\noindent\textbf{Student.} The Hohenberg--Kohn theorem says that the ground-state density fixes the potential up to one constant. With two spin densities I expect two potentials, fixed up to one common constant. A constant added to their difference is a magnetic field, and I do not see how a field can leave the ground state alone.

\textbf{Lecturer.} It does so over a finite range when a gap separates the ground state from the other values of the total spin component $S_z$. That is the Capelle--Vignale non-uniqueness, and we can derive it together with its consequence for the density functional. Take a fixed number $N$ of nonrelativistic electrons, use Hartree atomic units, and measure spin in units of $\hbar$. The Hamiltonian is
\begin{equation}\label{eq:H}
\hat H=\hat T+\hat W+\sum_{\sigma=\uparrow,\downarrow}\int v_\sigma(\mathbf r)\,\hat n_\sigma(\mathbf r)\,d^3r ,
\end{equation}
with kinetic energy $\hat T=-\frac12\sum_i\nabla_i^2$, repulsion $\hat W=\sum_{i<j}1/r_{ij}$ and spin-density operators $\hat n_\sigma$. Each potential is real and consists of a bounded function plus finitely many Coulomb terms. A magnetic field $B(\mathbf r)$ points along $z$ and couples to the spins alone, with $g$-factor 2; there is no vector potential and no spin--orbit term. With a scalar potential $v$ and the Bohr magneton $\mu_B$,
\begin{equation}\label{eq:vB}
v_\uparrow=v+\mu_B B,\qquad v_\downarrow=v-\mu_B B .
\end{equation}

\textbf{Student.} If $B$ varies in space, what is still conserved?

\textbf{Lecturer.} No term of \eqref{eq:H} flips a spin, so the numbers $\hat N_\sigma=\int\hat n_\sigma\,d^3r$ are conserved separately. Hence
\begin{equation}\label{eq:Sz}
\hat S_z=\tfrac12\bigl(\hat N_\uparrow-\hat N_\downarrow\bigr),\qquad [\hat H,\hat S_z]=0 .
\end{equation}
The Hilbert space splits into sectors labelled by the eigenvalues $M=-N/2,\dots,N/2$ of $\hat S_z$, and the magnetic moment in sector $M$ is $-2\mu_BM$. Let $E(M)$ be the infimum of the energy in that sector.

Now suppose that $\hat H$ has a nondegenerate ground state $\Psi_0$. By \eqref{eq:Sz} it lies in one sector, $M_0$. Assume that both spins are present, $|M_0|<N/2$, and that there is a gap to every other sector:
\begin{equation}\label{eq:gap}
E(M)>E(M_0)\qquad\text{for all } M\ne M_0 .
\end{equation}

\textbf{Student.} Then switch on a uniform field. Perturbation theory should mix excited states into $\Psi_0$.

\textbf{Lecturer.} Write down the perturbation first. Any two constants added to the two potentials can be put in the form
\begin{equation}\label{eq:shift}
v'_\uparrow=v_\uparrow+c+\frac h2,\qquad v'_\downarrow=v_\downarrow+c-\frac h2 .
\end{equation}
By \eqref{eq:vB}, $h=2\mu_B\,\delta B$ for a uniform field shift $\delta B$. Inserting \eqref{eq:shift} in \eqref{eq:H} gives
\begin{equation}\label{eq:Hprime}
\hat H'=\hat H+c\bigl(\hat N_\uparrow+\hat N_\downarrow\bigr)+\frac h2\bigl(\hat N_\uparrow-\hat N_\downarrow\bigr)=\hat H+cN+h\hat S_z .
\end{equation}
For any state $\Psi$ orthogonal to $\Psi_0$, your mixing element is $h\langle\Psi|\hat S_z|\Psi_0\rangle=hM_0\langle\Psi|\Psi_0\rangle=0$. Indeed, within each sector $\hat H'-\hat H$ is a number. The eigenfunctions in the sector are unchanged, their order is unchanged, and the bottom of the sector moves to
\begin{equation}\label{eq:levels}
E'(M)=E(M)+cN+hM .
\end{equation}

\textbf{Student.} That shows that $\Psi_0$ stays an eigenstate. It need not stay the lowest one.

\textbf{Lecturer.} This is where the gap enters. By \eqref{eq:levels}, sector $M_0$ stays strictly lowest when
\begin{equation}\label{eq:cond}
E(M)-E(M_0)+h\,(M-M_0)>0\qquad\text{for all }M\ne M_0 .
\end{equation}
Define the smallest energy costs per unit of spin raised or lowered,
\begin{equation}\label{eq:Delta}
\begin{aligned}
\Delta_+&=\min_{M>M_0}\frac{E(M)-E(M_0)}{M-M_0},\\
\Delta_-&=\min_{M<M_0}\frac{E(M)-E(M_0)}{M_0-M}.
\end{aligned}
\end{equation}
By \eqref{eq:gap}, each is the minimum of finitely many positive numbers and is therefore positive. Divide \eqref{eq:cond} by $|M-M_0|$. The sectors above $M_0$ require $h>-\Delta_+$, and those below require $h<\Delta_-$. Thus for any $c$ and for
\begin{equation}\label{eq:window}
-\Delta_+<h<\Delta_-
\end{equation}
the nondegenerate ground state of $\hat H'$ is $\Psi_0$, with the same spin densities $n^0_\uparrow$ and $n^0_\downarrow$. At either end of this window $\Psi_0$ is still a ground state, but the bottom of another sector has reached its energy. Beyond the ends that sector is lower.

\textbf{Student.} Why minimise over all sectors? Surely the neighbours $M_0\pm1$ arrive first.

\textbf{Lecturer.} Suppose that the sectors $M_0+1$ and $M_0+2$ lie 3 and 4 energy units above $M_0$. The second moves twice as fast, so it crosses at $h=-2$, before the first does at $h=-3$. Your rule does hold if $E(M)$ is convex, meaning that its successive differences do not decrease. Each quotient in \eqref{eq:Delta} is then an average of outward steps, none smaller than the first, and
\begin{equation}\label{eq:neigh}
\Delta_\pm=E(M_0\pm1)-E(M_0).
\end{equation}
It also holds for two electrons with $M_0=0$, since no further sectors exist.

\textbf{Student.} Then some step of the Hohenberg--Kohn proof must break. And if two constants are free, perhaps whole functions are free too.

\textbf{Lecturer.} Follow the proof and we settle both points. Let $\hat H'$ now be any Hamiltonian of the form \eqref{eq:H}, with a ground state $\Psi'$ of energy $E'_0$ and with spin densities $n^0_\sigma$. Write $E_0=E(M_0)$ and $\delta v_\sigma=v'_\sigma-v_\sigma$. The variational principle gives
\begin{equation}\label{eq:HK}
\begin{aligned}
E_0&\le\langle\Psi'|\hat H|\Psi'\rangle=E'_0-\sum_\sigma\int\delta v_\sigma\,n^0_\sigma\,d^3r,\\
E'_0&\le\langle\Psi_0|\hat H'|\Psi_0\rangle=E_0+\sum_\sigma\int\delta v_\sigma\,n^0_\sigma\,d^3r .
\end{aligned}
\end{equation}
The sums of the left and right sides agree, so both lines are equalities. Hence $\Psi'$ is a ground state of $\hat H$ and equals $\Psi_0$ up to a phase. The spin densities still determine the wave function.

The remaining step goes from the wave function to the potentials. Subtracting the two Schr\"odinger equations gives $(\hat H'-\hat H)\Psi_0=(E'_0-E_0)\Psi_0$. Take the component of $\Psi_0$ in which the first $N_\uparrow=N/2+M_0$ electrons have spin up and the rest spin down, and assume that it is nonzero almost everywhere. Dividing by it leaves
\begin{equation}\label{eq:sum}
\sum_{i=1}^{N_\uparrow}\delta v_\uparrow(\mathbf r_i)+\sum_{i=N_\uparrow+1}^{N}\delta v_\downarrow(\mathbf r_i)=E'_0-E_0 .
\end{equation}
Varying one up-spin coordinate with the others fixed shows that $\delta v_\uparrow$ is constant almost everywhere. Varying one down-spin coordinate shows the same for $\delta v_\downarrow$. Nothing in \eqref{eq:sum} forces the two constants to be equal, and that is the step you expected to survive. Under these premises, the freedom is \eqref{eq:shift} and no more: each potential is fixed up to its own constant, with the difference $h$ confined to \eqref{eq:window} and its end points.

\textbf{Student.} But the Euler equation says that $\delta F/\delta n_\sigma=-v_\sigma$, up to a common constant that fixes $N$. One functional at one pair of densities cannot have a whole interval of derivatives.

\textbf{Lecturer.} Correct, and we shall find that it has no derivative there in any direction that changes the moment.

\textbf{Student.} How can you change the moment by a small amount? The eigenvalues $M$ come in unit steps.

\textbf{Lecturer.} Their average is continuous. For a pair $n=(n_\uparrow,n_\downarrow)$, define $F$ by a constrained search over $N$-electron density matrices $\hat\Gamma$ that yield this pair:
\begin{equation}\label{eq:F}
F[n]=\inf_{\hat\Gamma\to n}\operatorname{Tr}\hat\Gamma\bigl(\hat T+\hat W\bigr),
\end{equation}
with $F=+\infty$ if no such $\hat\Gamma$ has finite energy. Mixing two density matrices mixes their densities and their energies with the same weights, so $F$ is convex. Define also the energy functional of the original potentials and the mean spin,
\begin{equation}\label{eq:G}
\begin{aligned}
G[n]&=F[n]+\sum_\sigma\int v_\sigma n_\sigma\,d^3r,\\
\mathcal M[n]&=\frac12\int(n_\uparrow-n_\downarrow)\,d^3r .
\end{aligned}
\end{equation}
Thus $G[n]$ is the infimum of $\operatorname{Tr}\hat\Gamma\hat H$ at fixed $n$. It is at least $E_0$, and the choice $\hat\Gamma=|\Psi_0\rangle\langle\Psi_0|$ shows that $G[n^0]=E_0$.

Apply the variational principle to \eqref{eq:Hprime} with $c=0$. For every $h$ in the window, ends included, the ground-state energy is $E_0+hM_0$, so
\begin{equation}\label{eq:var}
G[n]+h\,\mathcal M[n]\ge E_0+hM_0 .
\end{equation}
Put $t=\mathcal M[n]-M_0$, so that $G[n]-G[n^0]\ge-ht$. Choosing $h=-\Delta_+$ for positive $t$ and $h=\Delta_-$ for negative $t$ gives
\begin{equation}\label{eq:cone}
G[n]-G[n^0]\ge
\begin{cases}
\Delta_+\,t, & t\ge0,\\
\Delta_-\,|t|, & t\le0 .
\end{cases}
\end{equation}

\textbf{Student.} That is a corner in $G$, which contains the external potentials. You promised one in $F$.

\textbf{Lecturer.} The two differ by a linear term, which cannot make a corner. Take a straight line $n_\sigma=n^0_\sigma+t\eta_\sigma$ with $\int\eta_\uparrow\,d^3r=1$ and $\int\eta_\downarrow\,d^3r=-1$. Along it $N$ is fixed and $\mathcal M=M_0+t$. Let $f(t)$ be the value of $F$ on the line, and let $A=\sum_\sigma\int v_\sigma\eta_\sigma\,d^3r$ be finite. Then
\begin{equation}\label{eq:line}
G[n]-G[n^0]=f(t)-f(0)+At .
\end{equation}
If $f$ is infinite on one side of $t=0$, it has no derivative there. Otherwise it is finite and convex near $t=0$, so both one-sided derivatives exist. Insert \eqref{eq:line} in \eqref{eq:cone} and divide by $t$, reversing the inequality for negative $t$. The limits are
\begin{equation}\label{eq:slopes}
f'(0^+)\ge\Delta_+-A,\qquad f'(0^-)\le-\Delta_--A .
\end{equation}
Subtraction removes $A$:
\begin{equation}\label{eq:jump}
f'(0^+)-f'(0^-)\ge\Delta_++\Delta_->0 .
\end{equation}
So $F$ has a slope discontinuity in the total spin, and hence in the total moment. Your Euler equation is replaced by \eqref{eq:var}, rearranged as
\begin{equation}\label{eq:sub}
F[n]\ge F[n^0]-\sum_\sigma\int v'_\sigma\,(n_\sigma-n^0_\sigma)\,d^3r .
\end{equation}
Every pair of potentials in the window supplies a supporting plane of $F$ at the same point $n^0$.

\textbf{Student.} Equation \eqref{eq:jump} is an inequality. Does any slope jump by the width of the window itself?

\textbf{Lecturer.} Yes, once the densities relax at fixed mean spin. Let $g(t)$ be the infimum of $G[n]$ over all $n$ with $\mathcal M[n]=M_0+t$. Let $M_+$ be a sector that gives the minimum $\Delta_+$ in \eqref{eq:Delta}. For $0\le t\le1$, mix $\Psi_0$ with a state of that sector, giving the latter the weight $w=t/(M_+-M_0)$. The mixture has mean spin $M_0+t$. As the energy of the admixed state approaches $E(M_+)$, the energy of the mixture approaches
\begin{equation}\label{eq:mix}
(1-w)E_0+wE(M_+)=E_0+\Delta_+t .
\end{equation}
This meets the lower bound \eqref{eq:cone}, so $g(t)=E_0+\Delta_+t$. The same construction below $M_0$ gives $g(t)=E_0-\Delta_-t$ for $-1\le t\le0$. Therefore
\begin{equation}\label{eq:gjump}
g'(0^+)-g'(0^-)=\Delta_++\Delta_- .
\end{equation}

\textbf{Student.} All of this rests on an assumed gap. Show me a system in which you can prove that it is there.

\textbf{Lecturer.} Take Li$^+$, described by \eqref{eq:H} with $N=2$, a fixed point nucleus of charge $Z=3$, and $v_\uparrow=v_\downarrow=-Z/r$. Spin-reversal symmetry gives $E(1)=E(-1)$, and both sectors consist of triplet states. We need $\Delta=E(1)-E(0)$.

For upper bounds on the two energies, use orthonormal $1s$ and $2s$ orbitals $P_k(r)/(\sqrt{4\pi}\,r)$ with a common adjustable exponent $\zeta$:
\begin{equation}\label{eq:orb}
P_1=2\zeta^{3/2}r\,e^{-\zeta r},\qquad P_2=\frac{\zeta^{3/2}}{\sqrt8}\,r\,(2-\zeta r)\,e^{-\zeta r/2}.
\end{equation}
Their kinetic energies $\frac12\int(P_k')^2dr$ are $\zeta^2/2$ and $\zeta^2/8$, and their mean values of $1/r$ are $\zeta$ and $\zeta/4$. The angular average of $1/r_{12}$ is $1/r_>$, where $r_>$ and $r_<$ denote the larger and smaller of the two radii. The potentials $Y_{kl}(r)=\int_0^\infty P_k(r')P_l(r')\,dr'/r_>$, found by splitting the integral at $r'=r$, are
\begin{equation}\label{eq:Y}
\begin{aligned}
Y_{11}&=\frac1r-\Bigl(\zeta+\frac1r\Bigr)e^{-2\zeta r},\\
Y_{12}&=\frac{2\sqrt2\,\zeta}{27}\,(2+3\zeta r)\,e^{-3\zeta r/2}.
\end{aligned}
\end{equation}
One more integration gives the Coulomb and exchange integrals
\begin{equation}\label{eq:JK}
\begin{aligned}
J_{11}&=\int_0^\infty P_1^2\,Y_{11}\,dr=\frac{5\zeta}{8},\\
J_{12}&=\int_0^\infty P_2^2\,Y_{11}\,dr=\frac{17\zeta}{81},\\
K_{12}&=\int_0^\infty P_1P_2\,Y_{12}\,dr=\frac{16\zeta}{729}.
\end{aligned}
\end{equation}
The singlet $1s^2$ has repulsion $J_{11}$. The determinant $1s{\uparrow}\,2s{\uparrow}$ has repulsion $J_{12}-K_{12}=\kappa\zeta$, with $\kappa=137/729$. Their energies are
\begin{equation}\label{eq:trial}
E_S(\zeta)=\zeta^2-2Z\zeta+\tfrac58\zeta,\qquad E_T(\zeta)=\tfrac58\zeta^2-\tfrac54Z\zeta+\kappa\zeta .
\end{equation}
The minima lie at $\zeta=Z-5/16$ and $\zeta=Z-4\kappa/5$, respectively, so in hartree
\begin{equation}\label{eq:upper}
\begin{aligned}
E(0)&\le U_S=-\bigl(Z-\tfrac5{16}\bigr)^2=-7.223,\\
E(1)&\le U_T=-\tfrac58\bigl(Z-\tfrac45\kappa\bigr)^2=-5.075.
\end{aligned}
\end{equation}
The resulting estimate of the gap is $U_T-U_S=2.147$ hartree.

\textbf{Student.} A difference of two upper bounds is not a bound. You have not even proved that the ground state is a singlet.

\textbf{Lecturer.} For that we need lower bounds. Without $\hat W$ the problem is hydrogenic. Its nondegenerate ground state $\Phi$ is the singlet $1s^2$ with $\zeta=Z$ and energy $-Z^2$, and the rest of its spectrum starts at $-5Z^2/8$. The Pauli principle excludes $1s^2$ from the sector $M=1$, and $\hat W$ is positive, so
\begin{equation}\label{eq:LT}
E(1)\ge L_T=-\tfrac58Z^2=-5.625.
\end{equation}
By the min--max principle, $\hat H$ likewise has at most one level below $L_T$, counting multiplicity. Since $U_S<L_T$, it has one. This nondegenerate ground state is a singlet, because a triplet would be threefold degenerate. Its spatial factor is positive by the Perron--Frobenius theorem for Schr\"odinger operators. All our premises therefore hold, with $M_0=0$ and $\Delta_+=\Delta_-=\Delta$.

To bound $\Delta$ from above, we need a lower bound on $E(0)$. For any state $\Psi$, the Cauchy--Schwarz inequality applied to $r_{12}^{1/2}\Phi$ and $r_{12}^{-1/2}\Psi$ gives
\begin{equation}\label{eq:CS}
|\langle\Phi|\Psi\rangle|^2\le\langle\Phi|r_{12}|\Phi\rangle\,\langle\Psi|\hat W|\Psi\rangle .
\end{equation}
The angular average of $r_{12}$ is $r_>+r_<^2/(3r_>)$. Setting $r_<=ur_>$ and integrating over $r_>$ yields
\begin{equation}\label{eq:r12}
\langle\Phi|r_{12}|\Phi\rangle=\frac{180}{Z}\int_0^1\frac{u^2(1+u^2/3)}{(1+u)^7}\,du=\frac{35}{16Z}.
\end{equation}
Hence $\hat W\ge(16Z/35)\,|\Phi\rangle\langle\Phi|$. Replacing $\hat W$ by this smaller operator raises the hydrogenic level of $\Phi$ and leaves the rest of the hydrogenic spectrum in place. For our $Z$ the raised level is still below $L_T$, so
\begin{equation}\label{eq:LS}
E(0)\ge L_S=-Z^2+\tfrac{16}{35}Z=-7.629.
\end{equation}
Combining the four bounds gives $L_T-U_S\le\Delta\le U_T-L_S$, or
\begin{equation}\label{eq:bracket}
1.598\le\Delta\le2.553\quad\text{hartree}.
\end{equation}

\textbf{Student.} So which fields can the spin densities of this ion not tell apart?

\textbf{Lecturer.} All uniform fields with $|B|<B_c=\Delta/(2\mu_B)$. Since $U_T$ lies below the ionisation threshold $-Z^2/2$, the Hunziker--van Winter--Zhislin theorem makes the lowest triplet a bound state, and by \eqref{eq:levels} its $M=-1$ component crosses the singlet at $B=B_c$. For our Hamiltonian, with the field coupled to spin alone, \eqref{eq:bracket} puts $B_c$ between 376 and 600 kilotesla, and the variational estimate is 505 kilotesla.

Choose, for instance, $c=0$ and $h=1$ hartree, a field of 235 kilotesla. The up-spin potential rises by $h/2$ and the down-spin potential falls by $h/2$. The lowest triplet still lies at least 0.598 hartree above the singlet, and each spin density is still half the field-free total density $\rho$.

The flat singlet level stays lowest until one of the sloping triplet levels crosses it, $M=+1$ at $h=-\Delta$ or $M=-1$ at $h=\Delta$, and between these crossings the spin densities do not change. The figure shows the sector energies \eqref{eq:levels} of Li$^+$, measured from the singlet, against $h$ for $Z=3$ and $c=0$. With the variational estimate of $\Delta$ the crossings lie at $|h|=2.147$ hartree, while the lower bounds on the triplet levels guarantee a singlet ground state for $|h|<1.598$ hartree.

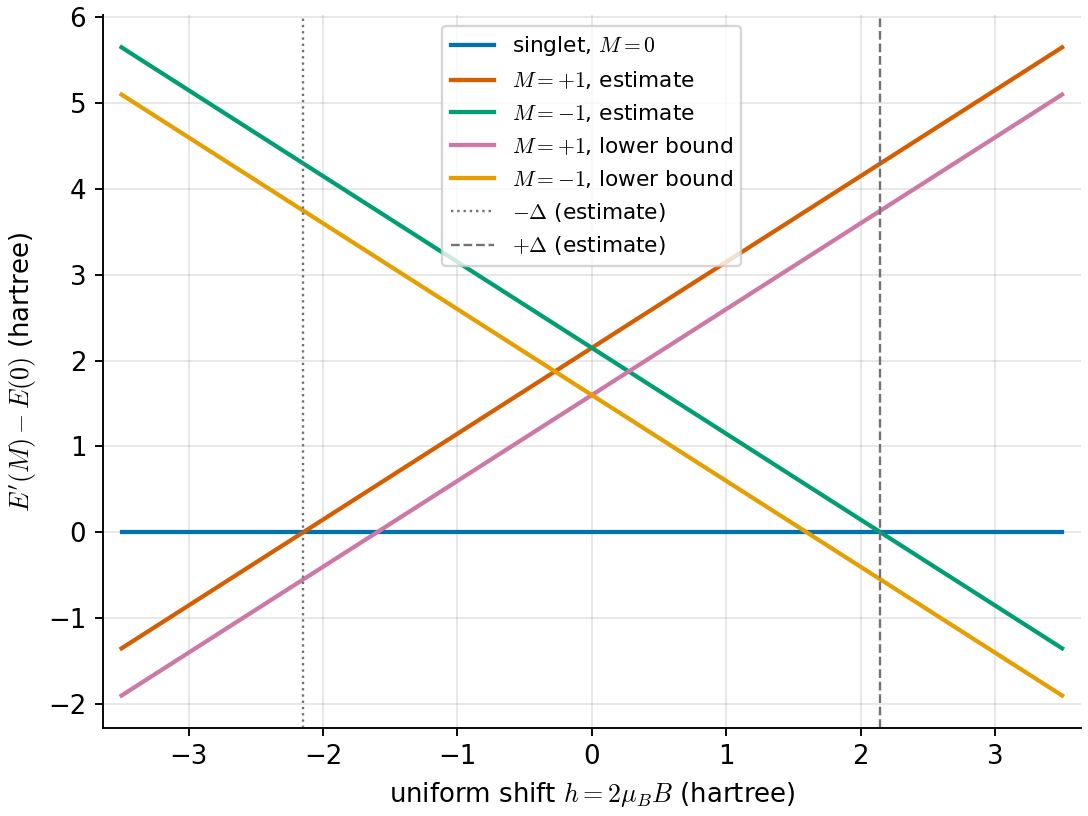

Finally, polarise the ion at fixed total density by taking $\eta_\uparrow=-\eta_\downarrow=\rho/2$. Then $A=0$, and \eqref{eq:cone} with \eqref{eq:line} gives, for $|t|\le1$,
\begin{equation}\label{eq:final}
F\Bigl[\frac{1+t}{2}\rho,\frac{1-t}{2}\rho\Bigr]-F\Bigl[\frac\rho2,\frac\rho2\Bigr]\ge\Delta\,|t| .
\end{equation}
The slopes of $F$ on the two sides of the Li$^+$ singlet thus differ by at least $2\Delta$, which is at least 3.195 hartree per unit of $S_z$. For the relaxed energy $g$ the jump equals $2\Delta$: it lies between 3.195 and 5.106 hartree per unit of $S_z$, with the variational estimate 4.295.